# Which equation do I step along a zero-phase-fraction line, and when must I swap axes?

**Question**

I am tracing the solidus of a two-phase model for a metal such as Cu dissolved in solid Si. I hold the liquid at zero amount, raise the metal content of the solid in small steps, and solve for the temperature. The solidus of my model is retrograde: on cooling from the melting point of the host, the metal content of the solid first rises and then falls. My stepping in composition breaks down at the turning point.

Which condition does "liquid at zero amount" replace? What is the slope of the line, and how does it tell me which variable to step?

---

**Answer**

The zero amount takes the place of one axis condition. The other axis variable is stepped, and the slope follows from equality of the chemical potentials. Step in $T$ through a retrograde point, and in $x$ through a congruent or critical point.

## Premises and notation

- The components are A and B, and the pressure $P$ is fixed. All energies and entropies are molar, and $x$ is the mole fraction of B.
- Phase $\alpha$ is present in a positive amount. Phase $\beta$ is in equilibrium with it, but has amount zero.
- $G_\alpha(x,T)$ and $G_\beta(x,T)$ are smooth. A prime means $\partial/\partial x$ at fixed $T$ and $P$, so $S_\alpha=-\partial G_\alpha/\partial T$ and $S_\alpha'=\partial S_\alpha/\partial x$.
- Functions of $\alpha$ are taken at $x_\alpha$, those of $\beta$ at $x_\beta$, and $\Delta=x_\beta-x_\alpha$.
- Away from critical points, $G_\alpha''>0$ and $G_\beta''>0$.
- No phase has a Gibbs energy below the common tangent, so the two-phase equilibrium is stable.

## 1. What the zero amount replaces

Take $C$ components and $p$ phases. The unknowns are $T$, $P$ and, for each phase, its amount and $C-1$ mole fractions. That makes $2+pC$ unknowns. Equality of each component's chemical potential across the phases supplies $C(p-1)$ equations. What remains to be prescribed is

$$2+pC-C(p-1)=C+2$$

conditions, whatever the number of phases.

For a binary these are four. An ordinary calculation can prescribe $P$, the total amount $N$, $T$ and the overall composition. On the line we prescribe instead

$$P,\qquad N,\qquad n_\beta=0,\qquad\text{and one of } T \text{ or } x .$$

The condition $n_\beta=0$ has replaced one axis condition. The remaining axis variable is given a new value at each step, and the other is computed. Since $\beta$ contributes no material, the overall composition equals $x_\alpha$. The line is therefore the boundary between the $\alpha$ field and the $\alpha+\beta$ field.

## 2. The slope

Along the line both phases share the chemical potentials $\mu_A$ and $\mu_B$. The Gibbs–Duhem relation for one mole of $\beta$ at fixed $P$ reads

$$(1-x_\beta)\,d\mu_A+x_\beta\,d\mu_B=-S_\beta\,dT. \tag{1}$$

The same potentials can be computed from $\alpha$:

$$\mu_A=G_\alpha-x_\alpha G_\alpha',\qquad \mu_B=G_\alpha+(1-x_\alpha)G_\alpha'. \tag{2}$$

Differentiate (2), using $\partial G_\alpha'/\partial T=-S_\alpha'$:

$$d\mu_A=-(S_\alpha-x_\alpha S_\alpha')\,dT-x_\alpha G_\alpha''\,dx_\alpha,$$

$$d\mu_B=-\big(S_\alpha+(1-x_\alpha)S_\alpha'\big)\,dT+(1-x_\alpha)G_\alpha''\,dx_\alpha.$$

Now weight these with the composition of $\beta$. The coefficient of $G_\alpha''dx_\alpha$ is

$$-(1-x_\beta)x_\alpha+x_\beta(1-x_\alpha)=x_\beta-x_\alpha=\Delta,$$

and the coefficient of $-S_\alpha'dT$ is the same combination. Hence

$$(1-x_\beta)d\mu_A+x_\beta d\mu_B=-(S_\alpha+\Delta S_\alpha')\,dT+\Delta\,G_\alpha''\,dx_\alpha .$$

Equating this to (1) gives the stepping equation:

$$\boxed{(x_\beta-x_\alpha)\,G_\alpha''\,\frac{dx_\alpha}{dT}=-\big[S_\beta-S_\alpha-(x_\beta-x_\alpha)S_\alpha'\big]} \tag{3}$$

The curvature of $\beta$ has dropped out. Its composition and entropy remain.

## 3. The bracket is a heat divided by temperature

Write the partial molar entropies of $\alpha$ as $\bar S_A=S_\alpha-x_\alpha S_\alpha'$ and $\bar S_B=S_\alpha+(1-x_\alpha)S_\alpha'$, and likewise for $\beta$. The bracket in (3) becomes

$$(1-x_\beta)(\bar S_A^\beta-\bar S_A^\alpha)+x_\beta(\bar S_B^\beta-\bar S_B^\alpha).$$

Because $\mu_i=\bar H_i-T\bar S_i$ has the same value in both phases, $\bar S_i^\beta-\bar S_i^\alpha=(\bar H_i^\beta-\bar H_i^\alpha)/T$. The bracket is therefore $Q/T$, with

$$Q=(1-x_\beta)(\bar H_A^\beta-\bar H_A^\alpha)+x_\beta(\bar H_B^\beta-\bar H_B^\alpha). \tag{4}$$

$Q$ is the heat absorbed per mole of $\beta$ formed, in the limit where the reservoir of $\alpha$ is so large that its composition stays fixed. The two slopes are

$$\frac{dx_\alpha}{dT}=-\frac{Q}{T\,\Delta\,G_\alpha''},\qquad \frac{dT}{dx_\alpha}=-\frac{T\,\Delta\,G_\alpha''}{Q}. \tag{5}$$

## 4. Why one choice of axis breaks down

The common-tangent conditions are $F_1=0$ and $F_2=0$, with

$$F_1=G_\beta-G_\alpha-\Delta\,G_\alpha',\qquad F_2=G_\beta'-G_\alpha'.$$

At a solution $\partial F_1/\partial x_\beta=G_\beta'-G_\alpha'=0$, so the Jacobian determinants factorise.

**Stepping $T$.** The unknowns are $x_\alpha,x_\beta$. With $\partial F_1/\partial x_\alpha=-\Delta G_\alpha''$ and $\partial F_2/\partial x_\beta=G_\beta''$,

$$J_T=-\Delta\,G_\alpha''\,G_\beta''. \tag{6}$$

**Stepping $x_\alpha$.** The unknowns are $T,x_\beta$. With $\partial F_1/\partial T=-S_\beta+S_\alpha+\Delta S_\alpha'=-Q/T$,

$$J_x=-\frac{Q}{T}\,G_\beta''. \tag{7}$$

By the implicit function theorem, a nonzero $J_T$ lets the line be continued as $x_\alpha(T)$, and a nonzero $J_x$ lets it be continued as $T(x_\alpha)$. Three kinds of point follow.

**Retrograde point.** Here $Q=0$ while $\Delta\neq0$. Then $dx_\alpha/dT=0$ and $J_x=0$. If $Q$ changes sign there while $\Delta$ keeps its sign, $x_\alpha$ has an extremum. A composition step past that extremum has no nearby solution, which is your breakdown. $J_T$ is nonzero, so step $T$.

**Congruent point.** Here $\Delta=0$ at a composition where $G_\alpha''$ is finite, and $Q=T(S_\beta-S_\alpha)\neq0$. Then $dT/dx_\alpha=0$ and $J_T=0$, while $J_x$ is nonzero. Step $x$.

**Critical point.** Both phases now belong to one function $G(x,T)$, and $\Delta\to0$. Assume $G''''>0$ and $S''\neq0$ at the critical point. Expand the two tangent conditions about $x_\alpha$ and divide by $\Delta^2$ and $\Delta$:

$$\tfrac12G''+\tfrac16G'''\Delta+\tfrac1{24}G''''\Delta^2=O(\Delta^3),$$

$$G''+\tfrac12G'''\Delta+\tfrac16G''''\Delta^2=O(\Delta^3).$$

Three times the first minus the second eliminates $G'''$ and leaves

$$G''=\tfrac1{12}G''''\Delta^2+O(\Delta^3).$$

The bracket in (3) is $\tfrac12S''\Delta^2+O(\Delta^3)$. Therefore

$$\frac{dT}{dx_\alpha}=-\frac{G''''}{6S''}\,\Delta+O(\Delta^2)\;\longrightarrow\;0. \tag{8}$$

Both determinants vanish at this point, but the slope has the limit zero. The line is thus a function of $x$ with a horizontal tangent. Choose $x$ as the stepped variable, and keep $\Delta\neq0$ in the solver so that it does not collapse onto the solution with two identical phases.

## 5. A switching rule

Choose increments $\delta T$ and $\delta x$ that you are willing to accept along the two axes, and form

$$m=\frac{\delta T}{\delta x}\,\frac{dx_\alpha}{dT}. \tag{9}$$

- If $|m|\le1$, step $T$ by $\delta T$. To first order, $x_\alpha$ then changes by $|m|\,\delta x\le\delta x$.
- If $|m|>1$, step $x_\alpha$ by $\delta x$. To first order, $T$ then changes by $\delta T/|m|<\delta T$.

At a retrograde point $m=0$, so the rule selects $T$. Towards a congruent or critical point $|m|\to\infty$, so it selects $x$. After each linear step, solve $F_1=F_2=0$ again with the stepped variable held fixed.

## 6. A solvable retrograde solidus

Let A be Si, B a metal such as Cu, $\alpha$ the solid and $\beta$ the liquid. The model treats both phases as ideal solutions on one set of sites, and it contains no third phase. Its energy parameters are constants:

- $L>0$ is the enthalpy of melting of A, and $T_A$ its melting temperature.
- $E>0$ is the enthalpy of B in the solid minus that in the liquid, and $s$ is the corresponding difference of entropy without the mixing term.

With

$$p=\exp\!\Big[\frac LR\Big(\frac1T-\frac1{T_A}\Big)\Big],\qquad k=\exp\!\Big[\frac sR-\frac E{RT}\Big],$$

equality of $\mu_A$ gives $1-x_\alpha=p(1-x_\beta)$, and equality of $\mu_B$ gives $x_\alpha=kx_\beta$. Solving the pair,

$$x_\beta=\frac{p-1}{p-k},\qquad x_\alpha=\frac{k(p-1)}{p-k}. \tag{10}$$

Take $k(T_A)<1$. Since $E>0$, $k$ rises with $T$, so for $T<T_A$ we have $k<1<p$ and $x_\alpha<x_\beta<1$.

In an ideal solution the partial enthalpies do not depend on composition, so (4) becomes

$$Q=(1-x_\beta)L-x_\beta E. \tag{11}$$

With $G_\alpha''=RT/[x_\alpha(1-x_\alpha)]$, the first slope in (5) is

$$\frac{dx_\alpha}{dT}=-\frac{x_\alpha(1-x_\alpha)\,\big[(1-x_\beta)L-x_\beta E\big]}{RT^2\,(x_\beta-x_\alpha)}. \tag{12}$$

The retrograde point is where $Q=0$:

$$x_\beta^*=\frac{L}{L+E}. \tag{13}$$

**There is one such point if $k(T_A)<x_\beta^*$.** Exchange the roles of the two phases in (3). The same steps give

$$\frac{dx_\beta}{dT}=-\frac{x_\beta(1-x_\beta)\,\big[(1-x_\alpha)L-x_\alpha E\big]}{RT^2\,(x_\beta-x_\alpha)}.$$

Because $x_\alpha<k(T)<k(T_A)<x_\beta^*$, the square bracket is positive, and $x_\beta$ falls steadily as $T$ rises. By (10) it runs from 1 as $T\to0$ to 0 at $T_A$, so it passes $x_\beta^*$ once. Below that temperature $Q<0$ and $x_\alpha$ rises with $T$. Above it $Q>0$ and $x_\alpha$ falls. The point is the maximum of $x_\alpha$.

**The pure end is a special case.** At $T_A$ both compositions go to zero, so $\Delta\to0$, but $G_\alpha''$ diverges. Their product stays finite, and (12) gives

$$\frac{dx_\alpha}{dT}\to-\frac{k\,L}{(1-k)\,RT_A^2},$$

with $k$ taken at $T_A$. The tangent is therefore not horizontal in $T(x)$, which is why the congruent case above required a finite $G_\alpha''$.

## 7. Numerical illustration

For the Cu-in-Si model I assume $T_A=$ 1700 K, $L=$ 50 kJ/mol, $E=$ 150 kJ/mol and $s=$ 20 J/(mol K). These are round model parameters, so the results below belong to the model.

First, $k(T_A)=$ 2.73 × 10⁻⁴, which is below $x_\beta^*=$ 0.250, so there is one retrograde point. Its temperature solves

$$p(T^*)\,(1-x_\beta^*)=1-k(T^*)\,x_\beta^*,$$

which gives $T^*=$ 1572 K and a maximum metal fraction in the solid of $x_\alpha^*=$ 2.88 × 10⁻⁵.

The metal fraction $x_\alpha$ along the solidus is plotted against temperature from (10), with $T_A=$ 1700 K, $L=$ 50 kJ/mol, $E=$ 150 kJ/mol and $s=$ 20 J/(mol K) held fixed. On cooling from $T_A$ it rises to its maximum at $T^*$, the vertical line, and then falls. Each temperature gives a single $x_\alpha$, whereas a composition just below the maximum belongs to two temperatures and one above it to none.

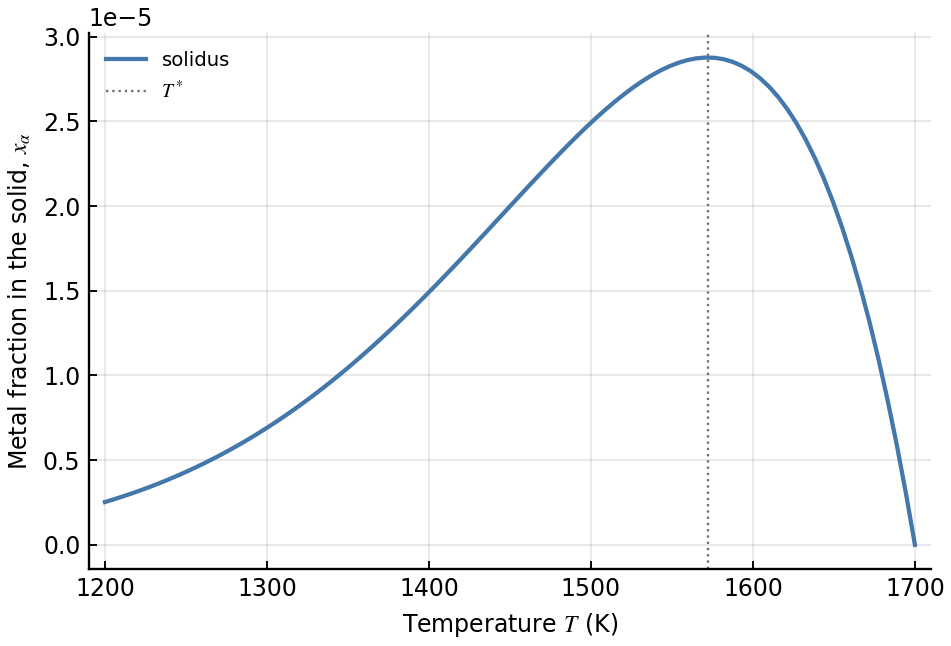

Now choose increments $\delta T=$ 10 K and $\delta x=$ 10⁻⁶. Equations (10), (12) and (9) give:

| $T$ (K) | $x_\alpha$ | $x_\beta$ | $dx_\alpha/dT$ (1/K) | $m$ | step in |
|---|---|---|---|---|---|
| 1650 | 2.01 × 10⁻⁵ | 0.102 | −2.59 × 10⁻⁷ | −2.59 | $x$ |
| 1600 | 2.79 × 10⁻⁵ | 0.198 | −6.82 × 10⁻⁸ | −0.682 | $T$ |
| 1572 | 2.88 × 10⁻⁵ | 0.250 | 0 | 0 | $T$ |
| 1500 | 2.49 × 10⁻⁵ | 0.376 | 8.93 × 10⁻⁸ | 0.893 | $T$ |

At 1650 K, a step of $+\delta x$ lowers the temperature by 3.86 K to first order, less than the permitted $\delta T$. At 1600 K the rule has already switched to temperature, and it carries the calculation through the turning point to the branch where $dx_\alpha/dT$ is positive. Had you continued in composition, the first request above $x_\alpha^*=$ 2.88 × 10⁻⁵ would have had no solution at any temperature below $T_A$.